Reading GaN-on-sapphire curvature from multibeam spot spacing

The record

Five parallel laser beams lie in one plane of incidence and strike a sapphire wafer carrying a GaN film. The angle of incidence, measured from the wafer normal, is α = 60°. The detector stands at right angles to the original reflected beams, at a distance L = 0.8 m along the middle beam. The wafer is flat at the start, so the first spot spacing equals the incident beam spacing d₀, measured at right angles to the beams.

Made-up spot positions y, before and after a growth step:

Beam −2: -4.00 mm, then -3.52 mm
Beam −1: -2.00 mm, then -1.36 mm
Beam 0: 0 mm, then 0.80 mm
Beam +1: 2.00 mm, then 2.96 mm
Beam +2: 4.00 mm, then 5.12 mm

Conventions: x runs along the wafer surface in the forward direction of the beams, with x = 0 at the middle footprint. The detector coordinate y increases in the same order as x. The curvature κ, taken along x, is positive when the wafer is convex towards the incoming beams. All angles are in radians.

The question is how much the curvature has changed.

Stop and predict: which feature of the record carries the answer, the motion of the spots or the change in the gaps between them? Write down your choice before reading on.

A wrong attempt

The following four lines lead to a wrong answer. Look for the line that breaks.

W1. Neighbouring beams meet the wafer at footprints separated by s = d₀/cos α.

W2. A curvature κ turns the surface normal by κs from one footprint to the next. Reflection doubles the turn, to 2κs.

W3. Each spot therefore moves across the detector by Δ = 2κsL. All five spots have moved the same way, and the middle one represents them: Δ = 0.80 mm.

W4. Solving for the curvature gives

κ = (cos α / 2L) · (Δ/d₀) = 0.125 m⁻¹ (wrong).

The symptom

Stop and predict: if W4 were right, what spacing should the second record show?

By W2, neighbouring reflected beams would differ in direction by 2κs. Over the distance L their spots would separate by a further 2κsL, which is the very Δ put into W4. The spacing would have grown from 2.00 mm to 2.80 mm. The outer spots of the second record, divided by their four gaps, give 2.16 mm. The answer contradicts the data it came from.

The middle spot gives a second sign. Bending that leaves the height and slope at x = 0 unchanged leaves the middle reflected beam where it was. Yet that spot moved by 0.80 mm. Something other than such bending moved it.

The faulty line

The faulty line is W3. The angle 2κs in W2 is a difference between two neighbouring beams. W3 uses it as the turn of every beam away from its own old direction. A motion shared by all spots has thereby been read as curvature, although a tilt of the whole wafer can produce it.

The mended derivation

Let the surface have a small height change h, a small tilt θ and a small curvature κ:

z(x) = h − θx − κx²/2.

Terms of first order in h, θ and κ are kept. Here θ is the turn of the normal at the middle footprint, positive towards +x.

Step 1: the turn of each beam.

Stop and predict: by what angle does the reflected beam at footprint x turn?

The slope of the surface is −(θ + κx), so the normal turns towards +x by θ + κx. The incident direction is fixed, so the reflected beam turns by twice this angle, 2(θ + κx). The footprint at x lies x sin α further along the reflected direction than the middle one. The path left to the detector is L − x sin α, and the spot moves by

2(θ + κx)(L − x sin α).

Step 2: the height of each footprint.

Where the surface is higher by z, the incoming beam meets it earlier, at x − z tan α. The detector coordinate of a surface point (x, z), projected along the original reflected direction, is x cos α − z sin α. Inserting the new meeting point gives

(x − z tan α) cos α − z sin α = x cos α − 2z sin α.

The height thus moves the spot by −2z sin α.

Step 3: the sum.

Stop and predict: which terms containing θ survive when the two motions are added?

Adding them and inserting z(x) gives

Δy(x) = 2(θ + κx)(L − x sin α) − 2 sin α (h − θx − κx²/2)
= 2Lθ − 2h sin α + 2Lκx − κx² sin α.

The two terms in θx cancel. Tilt and height enter through 2Lθ − 2h sin α, which is the same for all beams. The term 2Lκx grows in proportion to the footprint position and changes sign across the middle. The last term is even in x.

Step 4: the spacing.

The outer footprints lie at x = −2s and x = +2s. Subtract their two motions and divide by the four gaps. The shared terms cancel, and so does the even term:

δd = [Δy(2s) − Δy(−2s)]/4 = 2Lκs = 2Lκd₀/cos α.

Solving for κ, which is the curvature change δκ from the flat start, gives

δκ = (cos α / 2L) · (δd/d₀).

With the opposite sign convention for κ, the right side takes a minus sign.

If the wafer is already curved by κᵢ at the start, its spacing is dᵢ = d₀ + 2Lκᵢs. Subtracting this from the later spacing leaves δd = 2L δκ s. The divisor in the result therefore remains the incident beam spacing d₀, not dᵢ.

Step 5: the numbers.

Stop and predict: will the corrected curvature be larger or smaller than the one in W4?

The mean spacing grew by δd = 0.16 mm, so

δκ = 0.0250 m⁻¹.

This is smaller than the wrong value. The middle spot supplies the tilt. With the height of the middle footprint unchanged, h = 0, its motion is 2Lθ, and

θ = 5.00 × 10⁻⁴ rad.

Now rebuild the record. A shared motion of 0.80 mm, plus 0.16 mm times the beam number, reproduces all five second positions. The even term κx² sin α amounts to 0.0014 mm at the outer footprints, less than half a unit in the last recorded decimal place.

The five recorded motions follow the gently rising curve for δκ = 0.0250 m⁻¹, while the steep curve for the wrong value, 0.125 m⁻¹, meets them only at the middle spot. Both curves show Δy(x) against the footprint position x, with α = 60°, L = 0.8 m, h = 0 and θ = 5.00 × 10⁻⁴ rad held fixed. The horizontal line marks the shared motion: tilt sets this level, and curvature sets the slope through the middle spot.

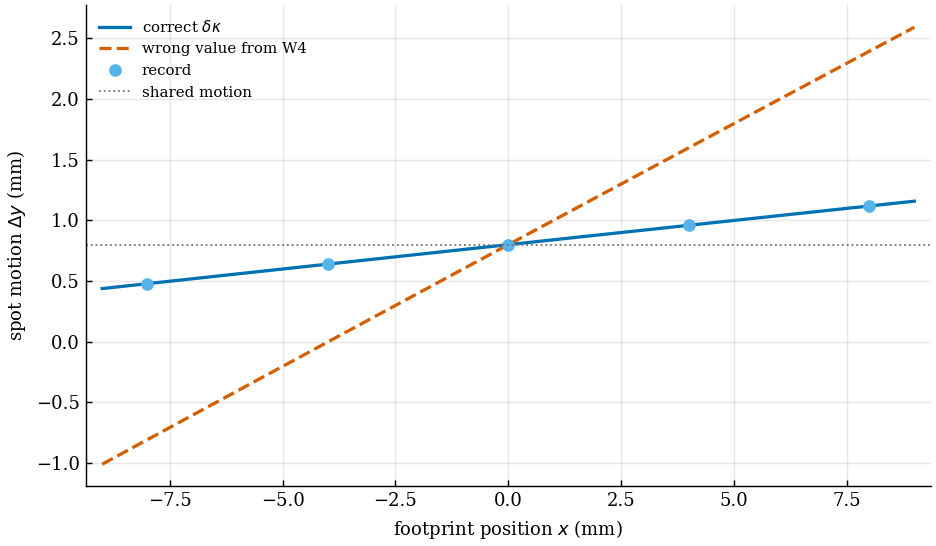

The size of the error

The attempt put 2Lθ where δd belonged. Its result is therefore

κ(wrong) = (cos α / 2L) · (2Lθ/d₀) = θ cos α/d₀ = θ/s.

The distance L has dropped out. The false curvature is the tilt divided by the footprint separation.

Wrong curvature change: 0.125 m⁻¹, a radius of 8 m.
Correct curvature change: 0.0250 m⁻¹, a radius of 40 m.
Error: 0.100 m⁻¹, so the wrong value is 5 times the correct one.

The same factor passes into the film force. Take a c-plane sapphire substrate of thickness t = 0.43 mm, a film much thinner than t, equal stress in all in-plane directions and a uniform temperature through the wafer. Let the curvature change come from the film force alone.

A compressive film force N per unit width acts at the top surface, a distance t/2 from the midplane, and exerts the moment Nt/2. The bent substrate, with biaxial modulus M, resists with the moment Mκt³/12. Equating the two gives Stoney's relation

N = Mt²κ/6.

For c-plane sapphire with a stress-free surface normal,

M = C₁₁ + C₁₂ − 2C₁₃²/C₃₃.

The compiled values are C₁₁ = 497.4 GPa (Liu 2023) and C₁₂ = 162.8 GPa, C₁₃ = 116 GPa and C₃₃ = 500.9 GPa (Oses 2018). They give M = 606 GPa.

The correct curvature change corresponds to a compressive force change of 467 N/m. The wrong one would report 2340 N/m. The difference, 1870 N/m, is the overestimate of the film force change.

Check yourself

In another made-up record, all five spots move by −0.3 mm and the gaps stay as they were. What is the curvature change, and what can be said about the tilt?

Answer: δd = 0, so δκ = 0. If the height of the middle footprint is unchanged, the tilt is θ = −1.88 × 10⁻⁴ rad. If the tilt is zero instead, the shared motion equals −2h sin α, and the wafer has risen by h = 0.173 mm. The shared motion fixes the combination 2Lθ − 2h sin α, so a second measurement is needed to separate tilt from height. The curvature result needs no such separation, because both contributions cancel in the spacing.